The architectural vulnerability factor from Little's law

Conventions. A structure of N one-bit cells, without error detection or correction, is watched over a window 0 ≤ t < T of a deterministic program run. Cell i is ACE (required for architecturally correct execution) at time t if flipping it at that instant, with no other fault, changes the outcome of the program. Put aᵢ(t) = 1 in that case and aᵢ(t) = 0 otherwise. The number of ACE bits is n(t) = Σᵢ aᵢ(t), and the architectural vulnerability factor is the mean ACE fraction,

AVF = (1/(NT)) ∫₀ᵀ n(t) dt.   (1)

The function n(t) belongs to the fault-free run. Upsets flip one cell at a time. They form independent Poisson processes in the cells, with the same constant rate λ per cell, whatever the stored value. The raw upset rate of the structure is thus Nλ.

Problem 1. Why does a time average multiply the raw rate?

Let P be the probability that the upsets falling in the window change the outcome. Find P to first order in μ = NλT and bound the remainder.

Solution. The number of upsets in the window is Poisson distributed with mean μ. With no upset the outcome is correct. A single upset occurs with probability μe^(−μ). Its cell and its instant are then uniformly distributed, so by (1) it meets an ACE bit with probability AVF.

The aᵢ do not fix the joint effect of two or more upsets, so that case has to be bounded. Its probability is p = 1 − (1 + μ)e^(−μ), which vanishes at μ = 0 and has dp/dμ = μe^(−μ) ≤ μ. Hence p ≤ μ²/2, and

μe^(−μ)·AVF ≤ P ≤ μe^(−μ)·AVF + μ²/2.

With 1 − μ ≤ e^(−μ) ≤ 1 and AVF ≤ 1, this gives |P − μ·AVF| ≤ μ². Define the soft-error rate SER as the first-order term of P divided by T:

SER = AVF·Nλ.   (2)

It differs from P/T by at most the fraction μ/AVF of itself.

Problem 2. What does Little's law need here?

Call an interval during which one stored bit value is ACE a stay. Let M stays begin in the window, with full lengths ℓⱼ. Define the ACE arrival rate B = M/T and the mean residence time L = (Σⱼ ℓⱼ)/M. Express AVF through B and L, first when no stay crosses an end of the window, then when some do.

Solution. At each instant n(t) counts the stays in progress. It is a sum of rectangles of height 1, one of width ℓⱼ for each stay. Integrating the sum term by term gives

∫₀ᵀ n(t) dt = Σⱼ ℓⱼ = ML = T·BL.

The mean number of ACE bits is therefore BL, which is Little's law. Inserting it in (1) gives

AVF = BL/N.   (3)

The argument used no distribution of arrivals, no independence of the stays and no order of departure.

Now let stays cross the ends, and let none be longer than ℓₘₐₓ. At most N stays are carried in across t = 0. They are not counted in M, and they add between 0 and Nℓₘₐₓ to the integral. At most N counted stays run past T, and between 0 and Nℓₘₐₓ of their length is missing from the integral. The two corrections have opposite signs, so

|AVF − BL/N| ≤ ℓₘₐₓ/T.   (4)

For stays of bounded length, the difference vanishes as T grows.

Problem 3. Where does a stay end?

Suppose each stored value is read at most once. Find its stay. Then take 4 cells watched for 20 cycles, in which five outcome-critical bits have these write and read times:

(1, 7), (2, 5), (4, 14), (9, 12), (15, 17).

The first three occupy different cells, and the last two reuse the first two cells. Evaluate both (1) and (3).

Solution. A flip at any instant between write and read delivers the same wrong bit to the reader. A flip after the read is erased by the next write without having been seen. If the wrong bit changes the outcome, the stay therefore runs from write to read, however long the cell remains allocated afterwards. A value that is never read, or whose corruption leaves the outcome unchanged, has no stay and contributes to neither B nor L.

Adding n(t) cycle by cycle gives 24 bit-cycles, so (1) gives AVF = 0.300. Counting stays gives B = 0.250 bits per cycle and L = 4.80 cycles, so (3) gives the same value, 0.300.

Problem 4. Over what is L averaged?

(a) Multi-bit entries arrive at total rate r. An entry carries b ACE bits and is read or discarded a time τ after its write; both b and τ vary from entry to entry. Find L.

(b) A single upset hits an ACE bit. Find the mean length L* of the stay that it hits. In both parts no stay crosses an end of the window.

Solution. (a) Let ⟨ ⟩ denote the average over entries. Each entry supplies b stays of length τ, so B = r⟨b⟩ and

L = ⟨bτ⟩/⟨b⟩ = ⟨τ⟩ + Cov(b, τ)/⟨b⟩,   (5)

where Cov(b, τ) = ⟨bτ⟩ − ⟨b⟩⟨τ⟩. The mean time per entry can replace L precisely when this covariance is zero. If the entries fall into classes m with rates rₘ and fixed values bₘ and τₘ, then

B = Σₘ rₘbₘ,   BL = Σₘ rₘbₘτₘ.   (6)

(b) The upset is uniform over cells and time, so it lands in stay j with probability ℓⱼ/(ML). With σ² the variance of the stay lengths,

L* = (Σⱼ ℓⱼ²)/(ML) = L + σ²/L.   (7)

Thus L* exceeds L whenever the lengths differ. The trace of Problem 3 has L* = 6.58 cycles against L = 4.80 cycles. The L of (3) counts each arriving ACE bit once, whereas L* weights it by its length.

Problem 5. Does a smaller AVF mean fewer errors?

The processor commits w instructions per unit time. Find the soft-error rate and the number ε of errors per committed instruction in terms of B and L.

Solution. Inserting (3) in (2) cancels N:

SER = λBL,   ε = SER/w = λBL/w.   (8)

Adding cells that never become ACE, at fixed B and L, lowers AVF and raises the raw rate by the same factor, so SER is unchanged. Lowering B and w by a common factor at fixed L lowers both AVF and SER, but leaves ε unchanged. At fixed λ, the number of errors in a given amount of work is set by BL/w, the ACE bit-time spent per committed instruction.

Problem 6. The instruction queue of an out-of-order processor.

All parameters of this model queue are assumed, and the results are the model's. It has 64 entries of 80 bits and a clock frequency f = 2.5 GHz. The upset rate per cell is 0.001 FIT, where 1 FIT is one event per 10⁹ hours. N counts the stored instruction fields, and a free entry is never read. An instruction is read once, at issue, or discarded, τ cycles after its write. Its entry is freed d = 2 cycles later. There are four classes, with rates in instructions per cycle and times in cycles:

Class 1, result needed, short wait: assumed values r₁ = 1.2, b₁ = 60, τ₁ = 6.
Class 2, result needed, waiting on a cache miss: assumed values r₂ = 0.1, b₂ = 60, τ₂ = 150.
Class 3, committed with an unused result, opcode and destination bits still ACE: assumed values r₃ = 0.2, b₃ = 10, τ₃ = 8.
Class 4, on a mispredicted path, without effect on the outcome: assumed values r₄ = 0.5, b₄ = 0, τ₄ = 8.

Find AVF, SER and ε, and bound the remainders for a window of 1 s. Compare AVF with the occupied fraction of the queue, and with the values obtained by putting ⟨τ⟩ or L* in place of L.

Solution. The queue has N = 5120 cells. Equation (6) gives B = 80 ACE bits per cycle and BL = 1348 bits, so L = 16.85 cycles. The cycle cancels in the product BL, and (3) gives

AVF = 1348/5120 = 0.263.

The raw rate is Nλ = 5.12 FIT, so SER = 1.35 FIT. Classes 1 to 3 commit, so w = (r₁ + r₂ + r₃)f, and (8) gives ε = 9.99 × 10⁻²³.

The longest stay lasts τ₂ cycles, so the bound (4) is 6.0 × 10⁻⁸. The mean number of upsets in the window is μ = 1.42 × 10⁻¹², and the relative remainder in (2) is at most 5.4 × 10⁻¹².

The rectangle argument of Problem 2, applied to allocated entries, gives a mean occupancy Σₘ rₘ(τₘ + d) = 31.8 entries, a fraction 0.497 of the queue. This exceeds AVF because it includes the bits that are not ACE and the d cycles after the read.

The mean time per instruction is ⟨τ⟩ = 13.9 cycles. Putting it in place of L gives 0.217, which is too small because the covariance in (5) is positive, 118 bit-cycles. Equation (7) gives L* = 102 cycles. Putting that in place of L gives 1.60, which exceeds 1 and cannot be a fraction of the cells.

How far do these substitutes stray from AVF as the wait on a cache miss changes? The plot varies τ₂ with all other parameters fixed: the occupied fraction stays above AVF throughout, while the value from L* is close to AVF when the stays are nearly equal in length and rises far above it as τ₂ grows. The value from ⟨τ⟩ is right only at τ₂ = 32 cycles, where the covariance in (5) vanishes, and is too large for shorter waits and too small for longer ones.

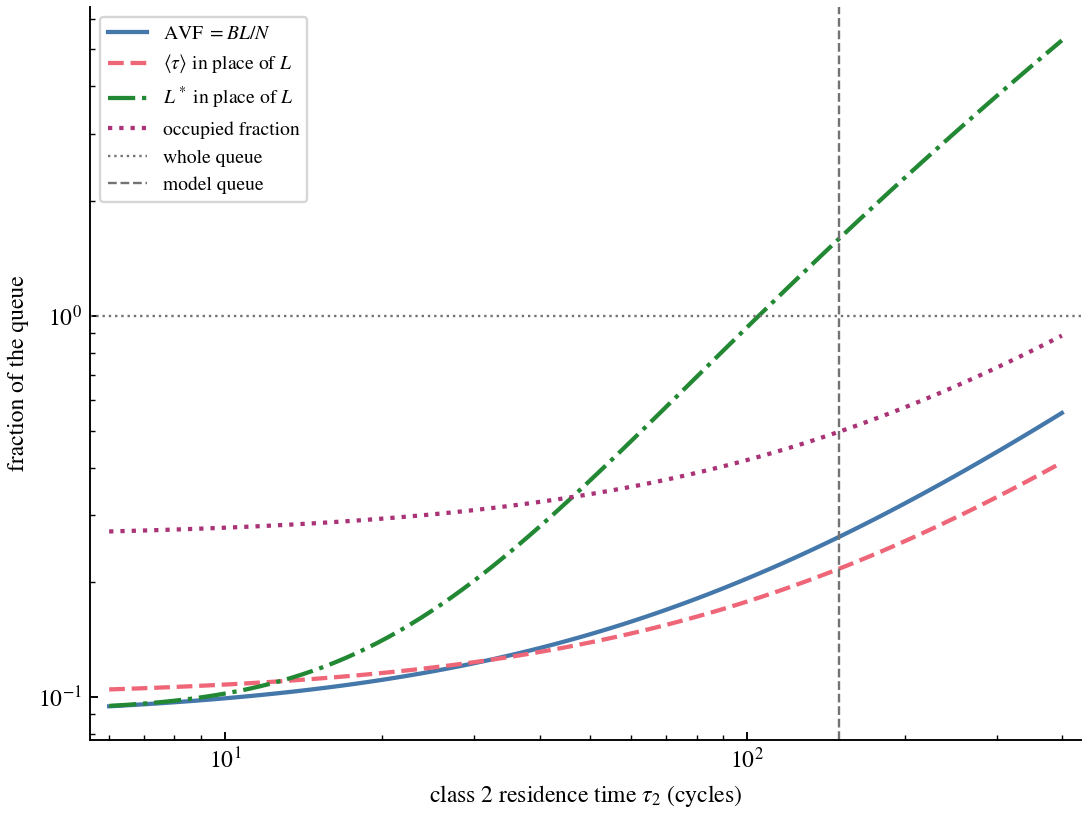

Problem 7. What is gained by waiting outside the queue?

Find the share of class 2 in the errors of this queue. Then let each class 2 instruction be discarded unread and written afresh when its data arrive, after which it waits τ₁ cycles. Assume that the change multiplies the commit rates of classes 1 to 3 by g = 0.9, and that the other residence times, the bₘ and the clock stay the same. Find the new AVF, SER and ε.

Solution. Class 2 supplies a fraction r₂b₂/B = 0.075 of the arriving ACE bits. By (6) and (8) it causes a fraction r₂b₂τ₂/(BL) = 0.668 of the errors.

By Problem 3, the discarded copies have no stays. With primes marking the changed queue,

B′ = gB,   B′L′ = g(r₁b₁τ₁ + r₂b₂τ₁ + r₃b₃τ₃).

Hence B′ = 72 bits per cycle and L′ = 6.05 cycles. Equations (3) and (2) give AVF′ = 0.0851 and SER′ = 0.436 FIT, which is 0.323 times the former rate. Part of that fall comes from doing less work per unit time. Since w′ = gw, the factor g cancels from the errors per instruction:

ε′/ε = 1 − r₂b₂(τ₂ − τ₁)/(BL) = 0.359.

For the same committed instructions, the changed model queue causes 0.359 times as many errors as the original one.